Dear colleague,

In an axially symmetric easy-plane layer driven by a perpendicular polariser, the ratio of the spin torque to the damping sets the precession frequency, and the demagnetising field sets the opening of the cone. The following problem derives this for a model of your FeB/MgO junction and shows what changes at saturation, under current bias and with thermal noise.

\paragraph{The problem.}
Treat the FeB free layer as a circular disc of area $S$ and thickness $d$, uniformly magnetised along the unit vector $\mathbf m$. Its polar angle $\theta$ is measured from the normal $\hat{\mathbf z}$, its azimuth is $\varphi$, and $u=\cos\theta$. The polariser across the MgO barrier is fixed along $+\hat{\mathbf z}$. With magnetisation $M_s$ and moment $\mathcal M=M_sSd$, the energy and the effective field, in tesla, are
\begin{equation}
E=\mathcal M\left(\tfrac12B_du^2-B_0u\right),\qquad
\mathbf B=B\,\hat{\mathbf z},\qquad B=B_0-B_du .
\label{eq:field}
\end{equation}
Here $B_d>0$ is the demagnetising field less any perpendicular anisotropy field. The axial field $B_0$ includes any field-like torque of the polariser.

At voltage $V$ let $J_0=V/\rho$, where $\rho$ is the resistance--area product at $u=0$. The current density is taken to be $J=J_0(1+\lambda u)$. Per unit area, the layer absorbs transverse spin angular momentum at the rate $(\hbar/2e)\eta J_0\sin\theta$, with $e>0$ the elementary charge, and positive $V$ pushes $\mathbf m$ towards $+\hat{\mathbf z}$. The parameters $\rho$, $\eta$ and $\lambda$ are constants.

All the following values are assumed, so the results belong to the model:
\begin{itemize}
\item diameter 100~nm, $d=2$~nm and $M_s=1400$~kA/m;
\item Gilbert damping $\alpha=0.01$ and $g=2$, so that $\gamma=g\mu_B/\hbar>0$ gives $\gamma/2\pi=28.0$~GHz/T;
\item $\rho=4~\Omega\,\mu\mathrm m^2$, $\eta=0.5$ and $\lambda=0.25$;
\item $B_0=0$, with $B_d=0.3$~T for layer 1 and $B_d=0.6$~T for an otherwise identical layer 2.
\end{itemize}
The bias is $V=100$~mV and the temperature is $T=300$~K. Leave out thermal noise in (a) to (c).

(a) Find the frequency of steady precession in each layer.

(b) Show that the precession is stable, and find its relaxation time and the voltage at which it ends.

(c) Find the frequencies when the current, instead of the voltage, is held fixed at $I=SV/\rho$.

(d) For layer 1 at fixed voltage, find the thermal spread of $u$ and the mean frequency, both at the given bias and at saturation.

\paragraph{(a) The frequency.}
The angular momentum of the layer per unit area has magnitude $M_sd/\gamma$. Dividing the absorbed spin current by it gives a turning rate $\gamma a_J\sin\theta$, with the damping-like torque field
\begin{equation}
a_J=\frac{\hbar}{2e}\,\frac{\eta J_0}{M_sd}.
\label{eq:aj}
\end{equation}
At fixed voltage $a_J$ is independent of $\theta$. We add this torque to the Landau--Lifshitz--Gilbert equation in Gilbert's form:
\begin{equation}
\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m}
-\gamma a_J\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}).
\label{eq:llg}
\end{equation}
In the spherical basis, $\dot{\mathbf m}=\dot\theta\,\mathbf e_\theta+\dot\varphi\sin\theta\,\mathbf e_\varphi$, $\mathbf m\times\hat{\mathbf z}=-\sin\theta\,\mathbf e_\varphi$ and $\mathbf m\times(\mathbf m\times\hat{\mathbf z})=\sin\theta\,\mathbf e_\theta$. The two components of Eq.~(\ref{eq:llg}) are therefore
\begin{equation}
\dot\theta=-(\alpha\dot\varphi+\gamma a_J)\sin\theta,\qquad
\dot\varphi\sin\theta=\gamma B\sin\theta+\alpha\dot\theta .
\label{eq:comp}
\end{equation}
Steady precession means $\dot\theta=0$ with $\sin\theta\neq0$. The first equation then requires the damping to cancel the spin torque: $\alpha\dot\varphi=-\gamma a_J$. Counting $\omega=-\dot\varphi$ as positive for clockwise rotation seen from $+\hat{\mathbf z}$, we obtain
\begin{equation}
\omega=\frac{\gamma a_J}{\alpha},\qquad
f=\frac{\omega}{2\pi}=\frac{\gamma}{2\pi}\,\frac{\hbar\eta V}{2e\,\alpha M_sd\,\rho}.
\label{eq:freq}
\end{equation}
The second equation requires $\dot\varphi=\gamma B$, hence $B=-a_J/\alpha$, which fixes the cone at
\begin{equation}
u_0=\frac{B_0+a_J/\alpha}{B_d}.
\label{eq:cone}
\end{equation}
If you change $B_d$ or $B_0$, the cone moves until the total field has returned to $-a_J/\alpha$. This is why neither appears in Eq.~(\ref{eq:freq}).

With the data, $J_0=25$~nA/nm$^2$ and $M_sd=2.80$~mA, so
\begin{equation}
a_J=329~\mathrm{T\,nm^2}\times
\frac{0.5\times 25~\mathrm{nA/nm^2}}{2.80~\mathrm{mA}}
=1.47~\mathrm{mT},
\end{equation}
\begin{equation}
f=27.99~\mathrm{GHz/T}\times 0.1469~\mathrm T
=4.11~\mathrm{GHz}
\end{equation}
for both layers. The tuning slope is $f/V=41.1$~MHz/mV.

\paragraph{(b) Stability and saturation.}
Solve Eqs.~(\ref{eq:comp}) for the two rates, and use $\dot u=-\dot\theta\sin\theta$ and $B=B_d(u_0-u)-a_J/\alpha$:
\begin{equation}
\dot u=\kappa\,(1-u^2)(u_0-u),\qquad \kappa=\frac{\alpha\gamma B_d}{1+\alpha^2},
\label{eq:udot}
\end{equation}
\begin{equation}
-\dot\varphi=\frac{\gamma a_J}{\alpha}-\frac{\gamma B_d}{1+\alpha^2}\,(u_0-u).
\label{eq:phidot}
\end{equation}
For $|u_0|<1$, $\dot u$ has the sign of $u_0-u$, so every initial direction other than the two poles tends to the cone. Linearising about $u_0$ gives the relaxation time
\begin{equation}
\tau=\frac{1}{\kappa\,(1-u_0^2)}.
\end{equation}
For $u_0\ge1$, $u$ rises towards $1$: the magnetisation saturates along the normal and the precession ends. For $u_0\le-1$ it saturates at the opposite pole. Equation~(\ref{eq:freq}) thus holds in the window
\begin{equation}
-\alpha(B_d+B_0)<a_J<\alpha(B_d-B_0).
\end{equation}
At its upper edge,
\begin{equation}
V_{\rm sat}=\frac{2e\,\alpha M_sd\,\rho}{\hbar\eta}\,(B_d-B_0),\qquad
f_{\max}=\frac{\gamma}{2\pi}\,(B_d-B_0).
\end{equation}
The two layers compare as follows, with $u_0$, $f$ and $\tau$ taken at 100~mV.
\begin{center}
\begin{tabular}{lcc}
\hline
 & Layer 1 & Layer 2\\
\hline
$B_d$ (T) & 0.3 & 0.6\\
$u_0$ & 0.490 & 0.245\\
$f$ (GHz) & 4.11 & 4.11\\
$\tau$ (ns) & 2.49 & 1.01\\
$V_{\rm sat}$ (mV) & 204 & 408\\
$f_{\max}$ (GHz) & 8.40 & 16.8\\
\hline
\end{tabular}
\end{center}
Both layers follow the same straight line $f(V)$, and the one with the larger $B_d$ follows it further.

\paragraph{(c) Fixed current.}
If you hold the current at $I=0.196$~mA, the voltage varies as $1/(1+\lambda u)$. The torque field becomes $a_J=a_I/(1+\lambda u)$, where $a_I=1.47$~mT is the value found in (a). Equations~(\ref{eq:comp}) still apply. With $B_0=0$ and $w=a_I/(\alpha B_d)$, the cone condition (\ref{eq:cone}) reads $u(1+\lambda u)=w$, and its root between the poles is
\begin{equation}
u_I=\frac{2w}{1+\sqrt{1+4\lambda w}}.
\end{equation}
This cone is stable, because the factor $w/(1+\lambda u)-u$, which replaces $u_0-u$ in Eq.~(\ref{eq:udot}), decreases with $u$. Its frequency is
\begin{equation}
f_I=\frac{\gamma B_du_I}{2\pi}=\frac{\gamma a_I}{2\pi\alpha}\,\frac{2}{1+\sqrt{1+4\lambda w}},
\end{equation}
which is 3.70~GHz for layer 1 and 3.89~GHz for layer 2. The relation $\omega=\gamma a_J/\alpha$ holds with $a_J$ evaluated on the cone, but $B_d$ now enters through the cone angle. To test the independence of $B_d$ in this model, you should therefore fix the voltage.

Fixed voltage and fixed current are compared in the plot, which shows the frequency against $V$ or $I\rho/S$ for $B_0=0$ and $\lambda=0.25$, up to just below the saturation voltage of layer 1, 204 mV. At fixed voltage the two layers share one straight line. At fixed current the curves bend below this line and separate, with layer 1 ($B_d=0.3$ T) lying lower than layer 2 ($B_d=0.6$ T) because its cone is closer to the normal.

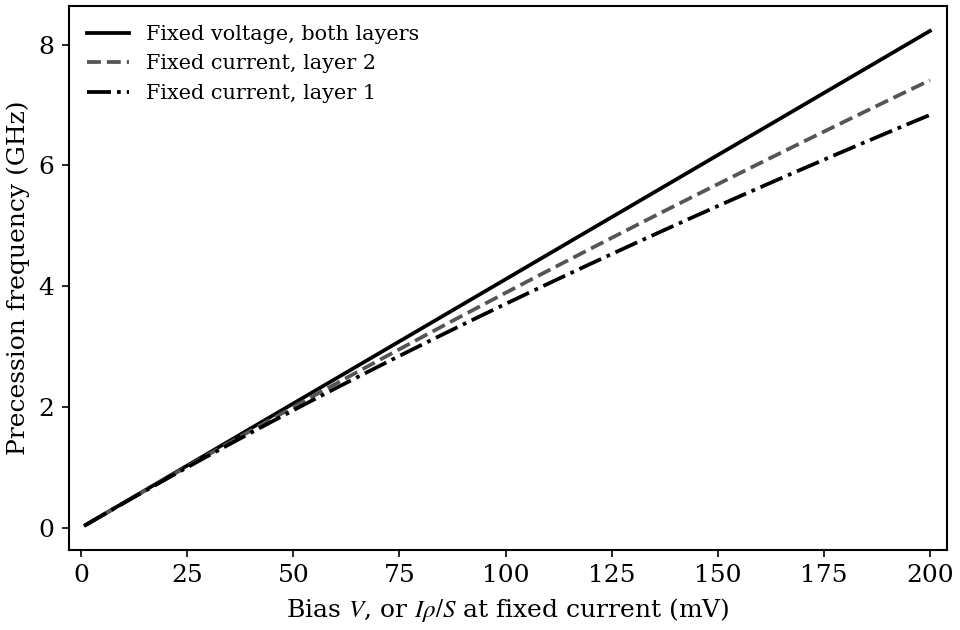

\paragraph{(d) Thermal noise.}
Following Brown, we represent the noise by isotropic diffusion of $\mathbf m$ on the unit sphere, with a coefficient $D$ taken to be independent of the bias. With the drift (\ref{eq:udot}), the probability density $P(u)$ obeys the Fokker--Planck equation
\begin{equation}
\frac{\partial P}{\partial t}=-\frac{\partial}{\partial u}
\left\{(1-u^2)\left[\kappa(u_0-u)P-D\frac{\partial P}{\partial u}\right]\right\}.
\end{equation}
The flux in braces vanishes at the poles, so in the stationary state it vanishes for all $u$. Hence
\begin{equation}
P(u)\propto\exp\left[-\frac{(u-u_0)^2}{2\sigma^2}\right],\qquad
\sigma^2=\frac D\kappa=\frac{k_BT}{\mathcal MB_d},
\end{equation}
normalised on $-1\le u\le1$. The last equality follows because at $a_J=0$ the density must be the Boltzmann distribution for the energy (\ref{eq:field}). For layer 1,
\begin{equation}
\sigma=\sqrt{\frac{25.9~\mathrm{meV}}{41.2~\mathrm{eV}}}=0.0251.
\end{equation}

The stationary density is independent of $\varphi$, so diffusion carries no probability round the axis. The mean frequency $\bar f$, defined as the probability current round the axis, is then the average of Eq.~(\ref{eq:phidot}) divided by $2\pi$. Integrating $\sigma^2\,dP/du=(u_0-u)P$ from pole to pole gives $u_0-\langle u\rangle=\sigma^2[P(1)-P(-1)]$, and therefore
\begin{equation}
\bar f=\frac{\gamma a_J}{2\pi\alpha}-f_T\,[P(1)-P(-1)],\qquad
f_T=\frac{\gamma k_BT}{2\pi(1+\alpha^2)\mathcal M}=5.27~\mathrm{MHz}.
\end{equation}
At 100~mV the nearer pole lies $20.4\,\sigma$ from $u_0$. The correction is negligible there, and $\bar f=4.11$~GHz at 300~K, as in (a). At $V_{\rm sat}=204$~mV the centre of the Gaussian has reached the pole, and $P(1)-P(-1)=31.8$. The mean frequency is then 8.23~GHz, which is 2.0 per cent below the noise-free limit of 8.40~GHz.